Pressure scaling of minimum ignition energy

Premises and conventions

A stoichiometric hydrogen-air mixture fills a pump exhaust at p₁ = 150 kPa, above atmospheric pressure. The reference pressure is p₀ = 100 kPa, and the unburned gas is at T₀ = 300 K in both cases. The model has these assumed parameters: flame temperature T_f = 2400 K, overall reaction order n = 2, and minimum ignition energy W₀ = 0.02 mJ at p₀. The gases are ideal. T_f, the thermal conductivity λ and the specific heat c_p are constants.

ρ is the unburned density, ρ_b the burned density, and α = λ/(ρc_p). The laminar burning velocity S_L is the speed of the unburned gas relative to the flame, normal to it. For a flat flame at rest in the laboratory, the burned gas leaves at laboratory speed U_b. Mass conservation gives

ρS_L = ρ_b U_b, so U_b = σS_L with σ = ρ/ρ_b.

The critical kernel is a sphere of burned gas with radius Kδ, where δ is the flame thickness and K does not depend on pressure. Its excess enthalpy is taken as the minimum ignition energy:

W = (4π/3)(Kδ)³ρ_b c_p(T_f − T₀) = Cρc_p(T_f − T₀)δ³, with C = 4πK³/(3σ).

Wrong attempt

This attempt is wrong. The reference thickness is δ₀ = α₀/S_L(p₀). At exhaust pressure, the speed of the burned gas in the laboratory is inserted:

δ(p) = α(p)/U_b(p).

With α ∝ 1/p and U_b = σS_L(p₀)(p/p₀)^(n/2 − 1), this leads to

W(p) = W₀σ⁻³(p/p₀)^(1 − 3n/2).

The wrong answer for the exhaust is 2.81 × 10⁻⁵ mJ.

Symptom

Set p = p₀. The formula returns W₀/σ³ instead of W₀, although nothing has changed. Since σ > 1 here, it contradicts its own reference value.

Faulty line

The fault is δ(p) = α(p)/U_b(p). The diffusivity α contains the unburned density, so it must be paired with the velocity of the unburned gas relative to the flame. If U_b is used, the density must be ρ_b, and λ/(ρ_b c_p U_b) = λ/(ρc_p S_L) restores the same thickness.

Mended derivation

Conduction into the unburned gas balances the enthalpy flux needed to heat it:

λ(T_f − T₀)/δ = ρc_p S_L(T_f − T₀), so δ = α/S_L.

Let q be the mean heat release rate per unit volume in the flame layer. The energy balance of the layer is

qδ = ρc_p S_L(T_f − T₀).

Eliminating δ gives

S_L = [λq/(T_f − T₀)]^(1/2)/(ρc_p).

At fixed composition and temperature profile, q ∝ pⁿ and ρ ∝ p. Hence

S_L ∝ p^(n/2 − 1),
δ = α/S_L ∝ p⁻¹ p^(1 − n/2) = p^(−n/2),
W ∝ ρδ³ ∝ p^(1 − 3n/2).

For n = 2 this is W ∝ p⁻². The exhaust value is therefore

W(p₁) = W₀(p₁/p₀)^(1 − 3n/2) = 0.00889 mJ.

Size of the error

Take air with an assumed oxygen mole fraction x = 0.21, the rest being inert nitrogen, and complete conversion to water vapour without dissociation. Per mole of hydrogen, the mixture holds N_u = 1 + 1/(2x) moles before reaction and N_b = N_u − 1/2 after it. At equal pressure,

σ = (T_f/T₀)(N_b/N_u) = 6.82.

The wrong energy is too small by the factor σ³ = 317. This factor does not depend on p or n: the slip leaves the pressure exponent intact and corrupts the prefactor.

Does the slip change how the ignition energy scales with pressure, or only its size? Both results for W(p) are plotted on logarithmic axes, with n = 2, σ = 6.82, p₀ = 100 kPa and W₀ = 0.02 mJ held fixed. The lines are parallel, a constant factor σ³ apart, and only the mended one passes through W₀ at p₀.

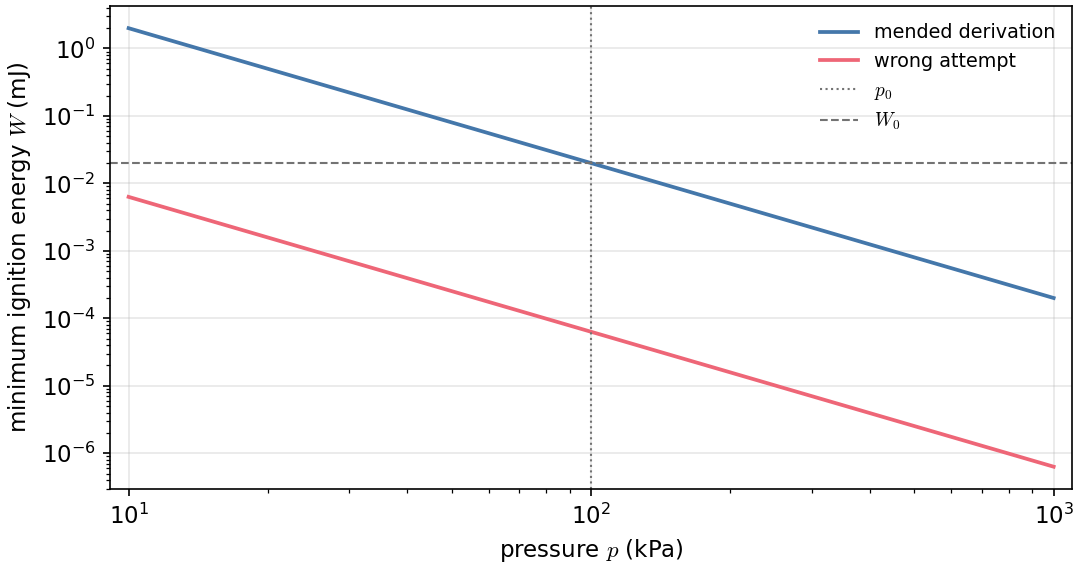

